Dear colleague,

The spin--rotation energies of a $^2\Sigma^+$ state, such as the X state of N$_2^+$, follow from ordinary vector coupling carried out in the frame of the molecule, provided that the spin is first reversed in sign. This is Van Vleck's method of reversed angular momentum. I derive it for you here for a general internal angular momentum and then apply it to the doublet.

\paragraph{Premises.}
Angular momenta are measured in units of $\hbar$. A bold letter denotes a vector operator, a letter with an axis index one of its components, and the bare letter its quantum number, so that $\mathbf J^2$ has the eigenvalues $J(J+1)$. The laboratory axes $X,Y,Z$ carry the indices $r,s,t$. The body axes $x,y,z$, which turn with the molecule, carry the indices $a,b,c$. Both sets are right-handed, $\epsilon$ is the Levi-Civita symbol, and repeated axis indices are summed. Nuclear spin is left out.

The first premise concerns the frame. The unit vectors $\mathbf e_a$ of the body axes have laboratory components $\lambda_{ar}$, the direction cosines. These are functions of the orientation angles, commute with one another, and satisfy
\begin{equation}
\lambda_{ar}\lambda_{as}=\delta_{rs},\qquad
\epsilon_{rst}\lambda_{as}\lambda_{bt}=\epsilon_{abc}\lambda_{cr}.
\label{frame}
\end{equation}
The second relation is $\mathbf e_a\times\mathbf e_b=\epsilon_{abc}\mathbf e_c$ written in components.

The second premise is that the total angular momentum $\mathbf J$ generates rotations of the whole molecule, frame and contents together. Each vector $\mathbf V$ belonging to the molecule then obeys
\begin{equation}
[J_r,V_s]=i\epsilon_{rst}V_t .
\label{vector}
\end{equation}
This applies to $\mathbf J$ itself, to each $\mathbf e_a$, and to the internal angular momentum $\mathbf P$.

The third premise says what internal means: $\mathbf P$ is an angular momentum that leaves the orientation of the frame untouched,
\begin{equation}
[P_r,P_s]=i\epsilon_{rst}P_t,\qquad [P_r,\lambda_{as}]=0 .
\label{internal}
\end{equation}
When the nuclei define the frame, the electron spin $\mathbf S$ and the electronic orbital angular momentum $\mathbf L$ meet this premise, because they act on electronic variables. I call three components normal if their commutators have the form of the first relation in \eqref{internal}, and anomalous if $-i$ stands in place of $i$.

\paragraph{The body components of $\mathbf J$ are anomalous.}
Define the body components by projection,
\begin{equation}
J_a=\lambda_{ar}J_r,\qquad P_a=\lambda_{ar}P_r .
\label{body}
\end{equation}
The order of the factors is immaterial. For $P_a$ this follows from \eqref{internal}, and for $J_a$ from \eqref{vector}, since the commutator $[J_r,\lambda_{ar}]$ contains a Levi-Civita symbol with two equal indices. The body components are therefore Hermitian. Placing the direction cosines in the middle of each product and using \eqref{frame}, you find
\begin{equation}
J_aJ_a=J_r\lambda_{ar}\lambda_{as}J_s=\mathbf J^2,\qquad
P_aP_a=\mathbf P^2,\qquad
J_aP_a=\mathbf J\cdot\mathbf P .
\label{scalars}
\end{equation}
These squares and scalar products may thus be evaluated in either frame.

Next, the scalar product of two vectors that obey \eqref{vector} commutes with the laboratory components of $\mathbf J$:
\begin{equation}
[J_r,V_sW_s]=i\epsilon_{rst}\,(V_tW_s+V_sW_t)=0 ,
\label{lemma}
\end{equation}
because the bracket is symmetric in $s$ and $t$ while $\epsilon_{rst}$ is antisymmetric. Both $J_b=\mathbf e_b\cdot\mathbf J$ and $P_b=\mathbf e_b\cdot\mathbf P$ are such products, so both commute with $J_r$.

The direction cosines do not commute with $J_b$. Equations \eqref{vector} and \eqref{frame} give
\begin{equation}
[\lambda_{ar},J_b]=\lambda_{bs}[\lambda_{ar},J_s]
=-i\epsilon_{rts}\lambda_{at}\lambda_{bs}
=-i\epsilon_{abc}\lambda_{cr}.
\label{cosine}
\end{equation}
Now expand the commutator of two body components by the product rule. The first term vanishes by \eqref{lemma} and the second is given by \eqref{cosine}:
\begin{equation}
[J_a,J_b]=\lambda_{ar}[J_r,J_b]+[\lambda_{ar},J_b]J_r
=-i\epsilon_{abc}J_c .
\label{JJ}
\end{equation}
The anomalous sign arises because $\mathbf J$ turns the very axes on which it is projected.

\paragraph{The body components of $\mathbf P$ are normal.}
By \eqref{internal} the direction cosines can be taken outside a commutator of components of $\mathbf P$. With \eqref{frame} this gives
\begin{equation}
[P_a,P_b]=i\epsilon_{rst}\lambda_{ar}\lambda_{bs}P_t
=i\epsilon_{abc}P_c .
\label{PP}
\end{equation}
For the mixed commutator the product rule gives
\begin{equation}
[J_a,P_b]=\lambda_{ar}[J_r,P_b]+[\lambda_{ar},P_b]J_r=0 ,
\label{JP}
\end{equation}
where the first term vanishes by \eqref{lemma} and the second by \eqref{internal}.

A vibrational angular momentum is covered when it satisfies the same two relations. Take a threefold degenerate vibration with body-fixed coordinates $Q_a$ and conjugate momenta $\Pi_a$, which obey $[Q_a,\Pi_b]=i\delta_{ab}$ and commute with $J_r$ and with the direction cosines. For $l_a=\epsilon_{abc}Q_b\Pi_c$ the canonical commutators give \eqref{PP}, as for an orbital angular momentum, and both terms in \eqref{JP} vanish. The coupling theorem below therefore holds for this $\mathbf l$ as it does for $\mathbf S$ and $\mathbf L$.

\paragraph{The reversal.}
We want states in which the angular momentum that remains after $\mathbf P$ is removed,
\begin{equation}
\mathbf N=\mathbf J-\mathbf P ,
\label{Ndef}
\end{equation}
has a definite magnitude. In the laboratory frame, subtracting \eqref{internal} from \eqref{vector} gives $[N_r,P_s]=0$, and expanding $[N_r,N_s]$ gives $i\epsilon_{rst}(J_t-2P_t+P_t)=i\epsilon_{rst}N_t$. There $\mathbf J=\mathbf N+\mathbf P$ is a sum of two commuting normal angular momenta, which is the condition of the Clebsch--Gordan theorem.

In the body frame that reading fails, since \eqref{PP} and \eqref{JP} give
\begin{equation}
[N_a,P_b]=-i\epsilon_{abc}P_c .
\label{NP}
\end{equation}
The commuting pair is now $J_a$ and $P_a$, but one is anomalous and the other normal. Their sum is neither, for $[J_a+P_a,J_b+P_b]=i\epsilon_{abc}(P_c-J_c)$.

Introduce the reversed angular momentum $\tilde P_a=-P_a$. A commutator is unchanged when both of its entries change sign, whereas the right side of \eqref{PP} is linear in $P_c$. Hence
\begin{equation}
[\tilde P_a,\tilde P_b]=i\epsilon_{abc}P_c=-i\epsilon_{abc}\tilde P_c,
\qquad [J_a,\tilde P_b]=0 .
\label{reversed}
\end{equation}
The reversed vector is anomalous and still commutes with the $J_a$. The difference \eqref{Ndef} has become a sum of two commuting angular momenta of the same kind, and the cross terms drop out of its commutators:
\begin{equation}
N_a=J_a+\tilde P_a,\qquad
[N_a,N_b]=-i\epsilon_{abc}(J_c+\tilde P_c)=-i\epsilon_{abc}N_c .
\label{NN}
\end{equation}

\paragraph{States and phases.}
To obtain the coupling coefficients with their signs we need a phase convention for each basis. For any three components write $A_\pm=A_x\pm iA_y$, and let
\begin{equation}
f(A,m)=\sqrt{A(A+1)-m(m+1)} .
\end{equation}
For the normal $P_a$ I take the Condon--Shortley convention, with $p$ the eigenvalue of $P_z$:
\begin{equation}
\begin{aligned}
P_+|P,p\rangle&=f(P,p)\,|P,p+1\rangle,\\
P_-|P,p+1\rangle&=f(P,p)\,|P,p\rangle .
\end{aligned}
\label{normal}
\end{equation}

With an anomalous set $A_a$ associate the primed set
\begin{equation}
A'_x=A_x,\qquad A'_y=-A_y,\qquad A'_z=A_z .
\label{prime}
\end{equation}
Each of the three commutation relations contains the $y$ component once, so each changes sign, and the primed set is normal. It has the same square and the same $z$ component as the original set, while $A'_\pm=A_\mp$. An anomalous angular momentum therefore has the usual spectrum, with the two ladder operators interchanged. Giving the primed set Condon--Shortley phases, we have
\begin{equation}
\begin{aligned}
A_-|A,m\rangle&=f(A,m)\,|A,m+1\rangle,\\
A_+|A,m+1\rangle&=f(A,m)\,|A,m\rangle .
\end{aligned}
\label{anomalous}
\end{equation}
I call a basis that obeys \eqref{anomalous} a standard anomalous basis.

The three sets $J_r$, $J_a$ and $P_a$ commute with one another. We can thus diagonalise $\mathbf J^2$, $J_z$, $J_Z$, $\mathbf P^2$ and $P_z$ together and write the states as products $|J,\Omega,M\rangle|P,p\rangle$. Here $\Omega$ is the eigenvalue of $J_z$, $M$ is that of $J_Z$, and the first factor is a standard anomalous basis in $\Omega$. None of the body components changes $M$, which is carried along unchanged.

The state $|P,-q\rangle$ is an eigenstate of $\tilde P_z$ with eigenvalue $q$. These states do not yet form a standard anomalous basis, because $\tilde P_\pm=-P_\pm$ has negative matrix elements between them. An alternating phase removes the minus sign. Define
\begin{equation}
|P,q\rangle_{\mathrm{rev}}=(-1)^{P+q}\,|P,-q\rangle ,
\label{phase}
\end{equation}
where the exponent is an integer for integer and half-integer $P$ alike. Using \eqref{normal} and the identity $f(P,-q-1)=f(P,q)$, you obtain
\begin{equation}
\begin{aligned}
\tilde P_-|P,q\rangle_{\mathrm{rev}}
&=(-1)^{P+q+1}f(P,q)\,|P,-q-1\rangle\\
&=f(P,q)\,|P,q+1\rangle_{\mathrm{rev}} .
\end{aligned}
\end{equation}
This is the first line of \eqref{anomalous}, and the second follows by Hermitian conjugation. The reversed states are a standard anomalous basis for $\tilde P_a$.

\paragraph{The coupling theorem.}
The operation \eqref{prime} is linear, so \eqref{NN} implies $N'_a=J'_a+\tilde P'_a$. On the right stand two commuting normal angular momenta, each with Condon--Shortley matrices in the basis just constructed. The Clebsch--Gordan theorem applies to this sum as it stands. Since the primed and unprimed $N_a$ have the same square and the same $z$ component, its coupled states are the eigenstates of $\mathbf N^2$ and $N_z$ that we want. Writing $K$ for the eigenvalue of $N_z$ and returning from $q$ to $p=-q$ by \eqref{phase}, we arrive at
\begin{equation}
\begin{aligned}
|N,K;J,M\rangle=\sum_{\Omega,p}&(-1)^{P-p}\,
\langle J,\Omega;P,-p\,|\,N,K\rangle\\
&\times|J,\Omega,M\rangle|P,p\rangle ,
\end{aligned}
\label{coupled}
\end{equation}
with the ordinary real Clebsch--Gordan coefficients and their selection rules
\begin{equation}
K=\Omega-p,\qquad N=|J-P|,\ |J-P|+1,\ \dots,\ J+P .
\label{rules}
\end{equation}
This is Van Vleck's result. The coupled states have Condon--Shortley phases for $N'_a$, so they form a standard anomalous basis for $N_a$. Equation \eqref{coupled} is a change of basis within given $J$ and $P$, and no Hamiltonian entered its proof.

The scalar product of $\mathbf N$ and $\mathbf P$ is diagonal in this basis. Because $J_a$ and $P_a$ commute,
\begin{equation}
\mathbf N^2=\mathbf J^2+\mathbf P^2-2J_aP_a,\qquad
\mathbf N\cdot\mathbf P=J_aP_a-\mathbf P^2 .
\label{products}
\end{equation}
Eliminating $J_aP_a$ between the two gives
\begin{equation}
\mathbf N\cdot\mathbf P=\tfrac12\left(\mathbf J^2-\mathbf N^2-\mathbf P^2\right).
\label{casimir}
\end{equation}

\paragraph{The $^2\Sigma^+$ state.}
For your doublet I take the following model. The molecule is a rigid linear rotor in a single vibronic state, with no electronic orbital or vibrational angular momentum and with electron spin $S=\tfrac12$. There are no external fields, and no restriction from the exchange of the nuclei is imposed. We set $\mathbf P=\mathbf S$ and write $\Sigma$ for the projection $p$. The Hamiltonian is assumed to be
\begin{equation}
H=B\,\mathbf N^2+\gamma\,\mathbf N\cdot\mathbf S ,
\label{H}
\end{equation}
where the rotational constant $B$ and the spin--rotation constant $\gamma$ are energies independent of the rotational state.

A linear molecule fixes the axis $\mathbf e_z$ but not the other two, whereas the premises require a full frame. Complete the frame with an arbitrary angle $\chi$ that measures the rotation of $\mathbf e_x$ and $\mathbf e_y$ about the axis. A physical state is a function of the direction $\mathbf e_z$ with values in the two spin states referred to the laboratory, and it does not depend on $\chi$. The operator $\mathbf N=\mathbf J-\mathbf S$ turns the frame while leaving these spin states fixed, so $N_z=-i\,\partial/\partial\chi$. The physical states are therefore those with
\begin{equation}
K=0,\qquad\text{that is,}\qquad \Omega=\Sigma .
\label{constraint}
\end{equation}
They are spanned by spherical harmonics of the axis direction, with $N=0,1,2,\dots$, multiplied by spin states. By \eqref{casimir}, $H$ is a function of $\mathbf J^2$, $\mathbf N^2$ and $\mathbf S^2$. Each of these commutes with $N_z$, so $H$ preserves the condition \eqref{constraint}.

For given $J$ and $M$, two product states meet this condition:
\begin{equation}
|\pm\rangle=|J,\pm\tfrac12,M\rangle\,|\tfrac12,\pm\tfrac12\rangle .
\label{casea}
\end{equation}
They are the Hund's case (a) basis. The rules \eqref{rules} allow $N=J-\tfrac12$ and $N=J+\tfrac12$, and the Clebsch--Gordan coefficients for adding an angular momentum $\tfrac12$ are
\begin{equation}
\begin{aligned}
\langle J,K\mp\tfrac12;\tfrac12,\pm\tfrac12\,|\,J+\tfrac12,K\rangle
&=\sqrt{\frac{J\pm K+\frac12}{2J+1}},\\
\langle J,K\mp\tfrac12;\tfrac12,\pm\tfrac12\,|\,J-\tfrac12,K\rangle
&=\mp\sqrt{\frac{J\mp K+\frac12}{2J+1}} .
\end{aligned}
\label{CG}
\end{equation}
At $K=0$ each square root equals $1/\sqrt2$. In \eqref{coupled} the state $|+\rangle$ has reversed projection $-\tfrac12$, so it takes the lower signs in \eqref{CG}, with the phase factor $+1$. The state $|-\rangle$ takes the upper signs, with the phase factor $-1$. The states of definite $N$, which are the Hund's case (b) basis, are thus
\begin{equation}
|N=J\mp\tfrac12\rangle=\frac{|+\rangle\pm|-\rangle}{\sqrt2} .
\label{caseb}
\end{equation}

Their energies follow from \eqref{H} and \eqref{casimir}. For $J=N+\tfrac12$ the combination $J(J+1)-N(N+1)-\tfrac34$ equals $N$. For $J=N-\tfrac12$ it equals $-(N+1)$. Calling the two energies $F_1$ and $F_2$, we obtain
\begin{equation}
\begin{aligned}
F_1(N)&=BN(N+1)+\tfrac12\gamma N, & J&=N+\tfrac12,\\
F_2(N)&=BN(N+1)-\tfrac12\gamma(N+1), & J&=N-\tfrac12 .
\end{aligned}
\label{levels}
\end{equation}
The second line requires $N\ge1$, since $J$ cannot be negative, so the level $N=0$ is unsplit.

\paragraph{A check without coupling coefficients.}
You can confirm both the states and the energies by writing $H$ directly in the basis \eqref{casea}. In body components,
\begin{equation}
J_aS_a=J_zS_z+\tfrac12\,(J_-S_++J_+S_-) .
\end{equation}
By \eqref{anomalous} and \eqref{normal}, $J_-$ raises $\Omega$ and $S_+$ raises $\Sigma$, so the product $J_-S_+$ carries $|-\rangle$ into $|+\rangle$ and keeps $\Omega=\Sigma$. With the abbreviation $w=J+\tfrac12$, the two ladder factors are $f(J,-\tfrac12)=w$ and $f(\tfrac12,-\tfrac12)=1$. Thus $J_aS_a$ has the diagonal elements $\tfrac14$ and the off-diagonal elements $w/2$. Inserting these and $J(J+1)=w^2-\tfrac14$ into \eqref{products} gives
\begin{equation}
\mathbf N^2=\begin{pmatrix}w^2&-w\\-w&w^2\end{pmatrix},\qquad
\mathbf N\cdot\mathbf S=\frac12\begin{pmatrix}-1&w\\w&-1\end{pmatrix},
\label{matrices}
\end{equation}
and therefore
\begin{equation}
H=\begin{pmatrix}
Bw^2-\frac12\gamma&-(B-\frac12\gamma)w\\
-(B-\frac12\gamma)w&Bw^2-\frac12\gamma
\end{pmatrix}.
\label{block}
\end{equation}

The sum and the difference of $|+\rangle$ and $|-\rangle$ are eigenvectors of all three matrices. For the sum, $\mathbf N^2$ has the eigenvalue $w(w-1)$, so $N=w-1=J-\tfrac12$, and $\mathbf N\cdot\mathbf S$ has the eigenvalue $(w-1)/2=N/2$. For the difference, $\mathbf N^2$ has the eigenvalue $w(w+1)$, so $N=w=J+\tfrac12$, and $\mathbf N\cdot\mathbf S$ has the eigenvalue $-(w+1)/2=-(N+1)/2$. This reproduces \eqref{caseb} and \eqref{levels}. It also shows what the phase \eqref{phase} does: if you dropped it from \eqref{coupled} while keeping the matrices \eqref{matrices}, the sum and the difference would change places, and each state would carry the other's value of $N$.

\paragraph{What the level positions give you.}
The two eigenvalues of one block \eqref{block} share $J$ and differ in $N$. A fine-structure doublet shares $N$ and differs in $J$, so its members come from two neighbouring blocks, with $w=N+1$ for $F_1$ and $w=N$ for $F_2$. For $N\ge1$ their separation is
\begin{equation}
F_1(N)-F_2(N)=\gamma\left(N+\tfrac12\right),
\label{split}
\end{equation}
which does not contain $B$ and puts $J=N+\tfrac12$ on top when $\gamma$ is positive. The two levels have the degeneracies $2J+1=2N+2$ and $2N$. In the mean formed with these weights the spin--rotation terms cancel:
\begin{equation}
\frac{(N+1)F_1(N)+NF_2(N)}{2N+1}=BN(N+1).
\label{centre}
\end{equation}
Within the model \eqref{H}, the splitting of one doublet therefore gives you $\gamma$, and its weighted centre, measured from the level $N=0$, gives you $B$.

\paragraph{Numbers for a model of N$_2^+$ X\,$^2\Sigma^+$.}
Take the assumed round parameters $B/h=60$ GHz and $\gamma/h=300$ MHz, where $h$ is Planck's constant. The numbers that follow belong to this model and are not measured values for the ion. Consider the doublet $N=2$. Its member with $J=\tfrac52$ lies in the block $w=3$,
\begin{equation}
\frac{H}{h}=\begin{pmatrix}
539.85&-179.55\\
-179.55&539.85
\end{pmatrix}\ \mathrm{GHz},
\end{equation}
whose eigenvalues are 360.30 GHz for $N=2$ and 719.40 GHz for $N=3$. Its member with $J=\tfrac32$ lies in the block $w=2$,
\begin{equation}
\frac{H}{h}=\begin{pmatrix}
239.85&-119.70\\
-119.70&239.85
\end{pmatrix}\ \mathrm{GHz},
\end{equation}
whose eigenvalues are 120.15 GHz for $N=1$ and 359.55 GHz for $N=2$.

The two levels with $N=2$, weighted by their degeneracies 6 and 4, have their centre at 360.00 GHz, which is $6B/h$ as \eqref{centre} requires. The level $J=\tfrac52$ lies 300 MHz above this centre and the level $J=\tfrac32$ lies 450 MHz below it. These are the shifts $\gamma N/2$ and $-\gamma(N+1)/2$ of \eqref{levels}, divided by $h$, and they make a fine-structure interval of $5\gamma/(2h)=750$ MHz.

The two members of a doublet move apart linearly with $N$, as you see in the plot of their shifts from the weighted centre $BN(N+1)/h$ for $\gamma/h=300$ MHz, where only integer $N$ correspond to levels. The lines have equal and opposite slopes, but $F_2$ always lies farther from the centre than $F_1$, by $\gamma/(2h)$. This offset makes up for its smaller degeneracy in the mean \eqref{centre}.

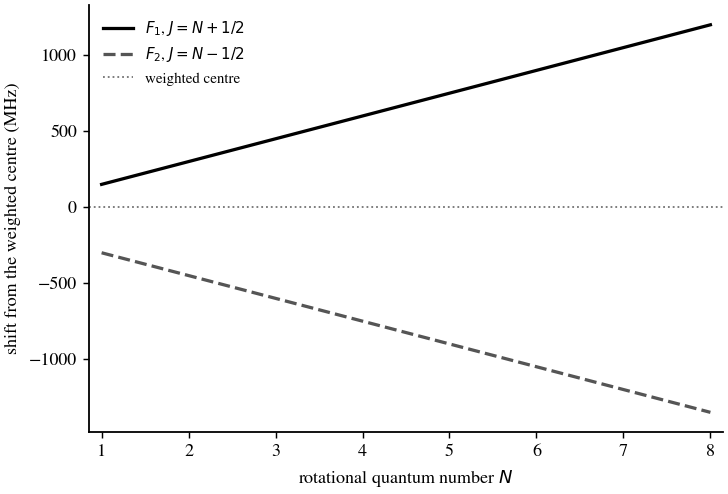

With best wishes